# Constant-velocity drift pulse of a track across a depletion layer

## Statement

A track that leaves $N$ electron–hole pairs per unit length along the normal of a planar depleted layer of width $W$ drives the terminal current

$$
I(t)=eN\left[v_e\left(1-\frac{t}{T_e}\right)_{+}+v_h\left(1-\frac{t}{T_h}\right)_{+}\right],\qquad T_e=\frac{W}{v_e},\quad T_h=\frac{W}{v_h},
$$

for $t>0$. Here $(x)_+$ equals $x$ for $x>0$ and zero otherwise, so each term ends at its own transit time. The total charge is

$$
Q_\infty=\int_0^\infty I\,dt=eNW ,
$$

and electrons and holes contribute $eNW/2$ each.

**Symbols.** $e>0$ is the elementary charge, and $v_e$ and $v_h$ are the drift speeds of electrons and holes, both positive. The p⁺ contact lies at depth $z=0$ and the n⁺ contact at $z=W$. Under reverse bias electrons move towards $z=W$ and holes towards $z=0$. $I$ is positive when conventional current enters the diode at the n⁺ contact.

**Premises.**

1. The layer is fully depleted, has uniform permittivity and lies between two plane contacts at constant voltage. Edge effects are left out.
2. Both speeds are constant throughout the layer. The track is sparse in the sense that the field of its own carriers does not change these speeds.
3. All pairs appear at $t=0$ with uniform density.
4. Diffusion, recombination, trapping and multiplication are left out, as is charge collected from outside the layer.

## Proof

**Current of one carrier.** Let a charge $q$ be at depth $z$ between the contacts. Sideways displacement does not change the total charge it induces on a contact, so $q$ may be spread into a uniform sheet of density $\sigma$. By superposition, the applied voltage and the fixed dopant charge add a constant to the contact charge. The moving part therefore follows from the problem with both contacts grounded. Let $E_1$ be the field below the sheet and $E_2$ the field above it. Then

$$
E_1z+E_2(W-z)=0,\qquad \varepsilon(E_2-E_1)=\sigma ,
$$

which gives $E_2=\sigma z/(\varepsilon W)$. The n⁺ contact carries the density $-\varepsilon E_2=-\sigma z/W$, so the point charge induces $-qz/W$ there. The circuit supplies the current

$$
i=-\frac{q}{W}\frac{dz}{dt}.
$$

This is the Shockley–Ramo theorem for plane contacts. An electron has $q=-e$ and $dz/dt=v_e$, and gives $i=ev_e/W$. A hole has $q=e$ and $dz/dt=-v_h$, and gives $i=ev_h/W$. The two currents have the same sign. Each stops when its carrier reaches a contact.

**Sum over the track.** At time $t<T_e$ the electrons still moving are those that started at $z<W-v_et$. Their number is $N(W-v_et)$, and each supplies $ev_e/W$. The product is the first term of $I(t)$. The holes still moving at $t<T_h$ started at $z>v_ht$. Their number is $N(W-v_ht)$, which gives the second term.

**Charge.** With $s=t/T$ for either carrier, the charge delivered up to time $t$ is $eNW\,g(s)$, where

$$
g(s)=\int_0^s(1-x)\,dx=s-\frac{s^2}{2}\quad(0\le s\le1),\qquad g(s)=\frac12\quad(s>1).
$$

Hence $Q(t)=eNW\,[g(t/T_e)+g(t/T_h)]$, which tends to $eNW$. $\blacksquare$

The same total follows pair by pair. A pair created at $z_0$ delivers $e(W-z_0)/W$ through its electron and $ez_0/W$ through its hole, together $e$. The depth distribution therefore shapes the pulse but does not alter its total charge.

## Smallest model: two pairs

Divide the layer into two equal cells and put one pair at the centre of each, at $z=W/4$ and $z=3W/4$. The mean density is $N=2/W$, so the general statement predicts a total charge of $2e$.

The electrons travel $W/4$ and $3W/4$, and so do the holes. For either carrier, with speed $v$ and $s=vt/W$, the current is

$$
i(s)=\frac{ev}{W}\times
\begin{cases}
2,&0<s<\tfrac14\\
1,&\tfrac14<s<\tfrac34\\
0,&s>\tfrac34 .
\end{cases}
$$

Its area is $e\left(2\cdot\tfrac14+1\cdot\tfrac12\right)=e$. Both carriers together deliver $2e$, in exact agreement with $eNW$.

The general statement gives the straight line $2(1-s)$ in place of the steps. The two compare as follows at the cell boundaries.

| $s$ | Moving carriers, model | $2(1-s)$ | Charge delivered, model | $2e\,g(s)$ |
|---|---|---|---|---|
| 0 | 2 | 2 | 0 | 0 |
| 1/2 | 1 | 1 | $3e/4$ | $3e/4$ |
| 1 | 0 | 0 | $e$ | $e$ |

Current and charge both agree exactly at these three times. A single pair at $z=W/2$ has no such interior time: its current steps from $ev/W$ to zero at $s=1/2$, where the line has half the initial height. Two is thus the smallest number of cell-centred pairs that meets the line between its ends.

**Agreement at every time.** Now give both pairs a common random offset, $z=uW/2$ and $z=(1+u)W/2$, with $u$ uniform between 0 and 1. As $u$ varies, the two positions sweep the whole layer with mean density $2/W$. The mean number of electrons still moving is this density times the length $W(1-s)$, that is $2(1-s)$. The holes give the same result by reflection of the layer. The mean current of the two-pair model is therefore the general pulse with $N=2/W$ at every time.

**From two pairs to many.** Put $n$ pairs at the centres of $n$ equal cells, so that $NW=n$. For

$$
\frac{k-\frac12}{n}<s<\frac{k+\frac12}{n}
$$

exactly $k$ carriers of one kind have arrived. The steps differ from the line by $(n-k)-n(1-s)=ns-k$, which is at most half a carrier in size. Relative to the initial current of that carrier the deviation is at most $1/(2n)$.

Integration from the nearest cell boundary gives the difference in delivered charge,

$$
\frac{Q_{\rm steps}-Q_{\rm line}}{ne}=\frac12\left(s-\frac kn\right)^2\le\frac{1}{8n^2}
$$

for each carrier and $0\le s\le1$. The steps never lag behind the line in charge. For two pairs the bound is $1/32$ per carrier, and as $n$ grows both deviations tend to zero.

## Numbers for a muon in a silicon PIN diode

A muon with speed 0.99 $c$ crosses a depleted layer of width $W=$ 10 µm along its normal. The model assumes $N=$ 80 pairs per µm, $v_e=$ 10⁷ cm/s and $v_h=$ 8 × 10⁶ cm/s. The times and currents below are results of this model.

The transit times are $T_e=$ 100 ps and $T_h=$ 125 ps. The muon itself needs 0.0337 ps, less than one thousandth of $T_e$, which supports the premise of simultaneous generation.

**Two pairs in this layer.** The four arrivals divide the pulse into four steps.

| Interval (ps) | Moving electrons | Moving holes | Current (nA) |
|---|---|---|---|
| 0 to 25 | 2 | 2 | 5.77 |
| 25 to 31.2 | 1 | 2 | 4.17 |
| 31.2 to 75 | 1 | 1 | 2.88 |
| 75 to 93.8 | 0 | 1 | 1.28 |

The sum of current times duration is 2 $e$.

**The muon track.** The layer receives $NW=$ 800 pairs. The current starts at 2.31 µA, and the total charge is 1.28 × 10⁻¹⁶ C. For comparison, the two-pair current is multiplied by $NW/2$, so that both pulses carry the same total charge. The row $t=0$ gives values just after generation.

| $t$ (ps) | $I$, track (µA) | $I$, scaled two pairs (µA) | $Q/(eNW)$, track | $Q/(eNW)$, two pairs |
|---|---|---|---|---|
| 0 | 2.31 | 2.31 | 0 | 0 |
| 50 | 1.26 | 1.15 | 0.695 | 0.700 |
| 62.5 | 0.993 | 1.15 | 0.805 | 0.812 |
| 100 | 0.205 | 0 | 0.980 | 1 |
| 125 | 0 | 0 | 1 | 1 |

The second row is at $T_e/2$, where the electron parts agree and the hole parts differ. The third is at $T_h/2$, where the roles are exchanged. With $NW$ cell-centred pairs instead of two, the current deviation of each carrier is at most 6.25 × 10⁻⁴ of its initial current.

The total current of the muon track bends at $T_e=$ 100 ps, where the electron part ends, and then follows the hole part to zero at $T_h=$ 125 ps. The plot shows this current and its two parts against time for $W=$ 10 µm, $N=$ 80 pairs per µm, $v_e=$ 10⁷ cm/s and $v_h=$ 8 × 10⁶ cm/s.

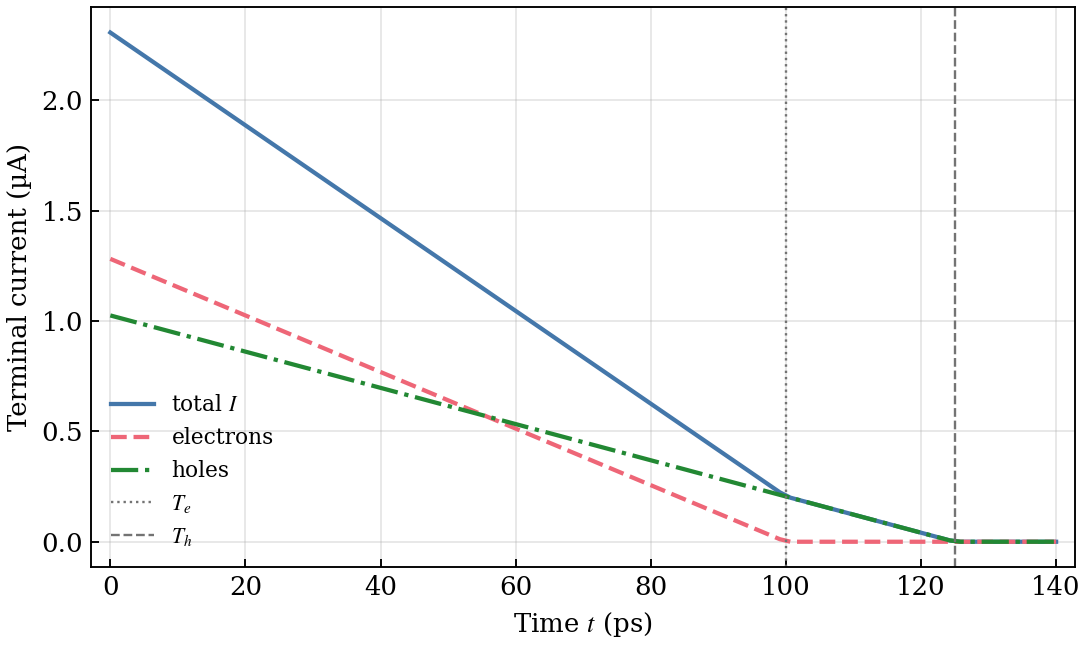

## Consequences

**Layer width.** The initial current $eN(v_e+v_h)$ does not contain $W$. At fixed $N$, $v_e$ and $v_h$, a wider layer lengthens the pulse and raises its charge in proportion to $W$, while the initial height stays the same.

**Hole tail.** For $v_h<v_e$ the current after $T_e$ is carried by holes. Integration from $T_e$ to $T_h$ gives the fraction of the total charge in this tail,

$$
\frac{Q_{\rm tail}}{eNW}=\frac12\left(1-\frac{v_h}{v_e}\right)^2 .
$$

In the muon example it is 0.0200.

**Mean time.** Since $\int_0^1s(1-s)\,ds=1/6$, the charge-weighted mean time of the pulse is

$$
\bar t=\frac{1}{Q_\infty}\int_0^\infty tI\,dt=\frac{T_e+T_h}{6},
$$

here 37.5 ps.

**Oblique track.** A straight track at angle $\theta$ to the normal, still crossing the whole layer, leaves $N/\cos\theta$ pairs per unit depth. The induced current depends on depth alone, so $N$ is replaced by $N/\cos\theta$ in both the pulse and its charge.

**Isolated diode.** Let the n⁺ contact be disconnected, while the layer stays depleted to the same width and the drift speeds stay constant. With contact area $A$ and $C=\varepsilon_r\varepsilon_0A/W$, a changing reverse voltage $V$ adds $C\,dV/dt$ to the terminal current. The total must vanish, so $C\,dV/dt=-I(t)$, and the reverse voltage falls by

$$
\Delta V=\frac{eNW}{C}=\frac{eNW^2}{\varepsilon_r\varepsilon_0A}.
$$

For silicon $\varepsilon_r=$ 11.7 at 300 K (compiled value, Ioffe Institute). An area of 10000 µm² gives $C=$ 0.104 pF and, with the assumed pair density, $\Delta V=$ 1.24 mV.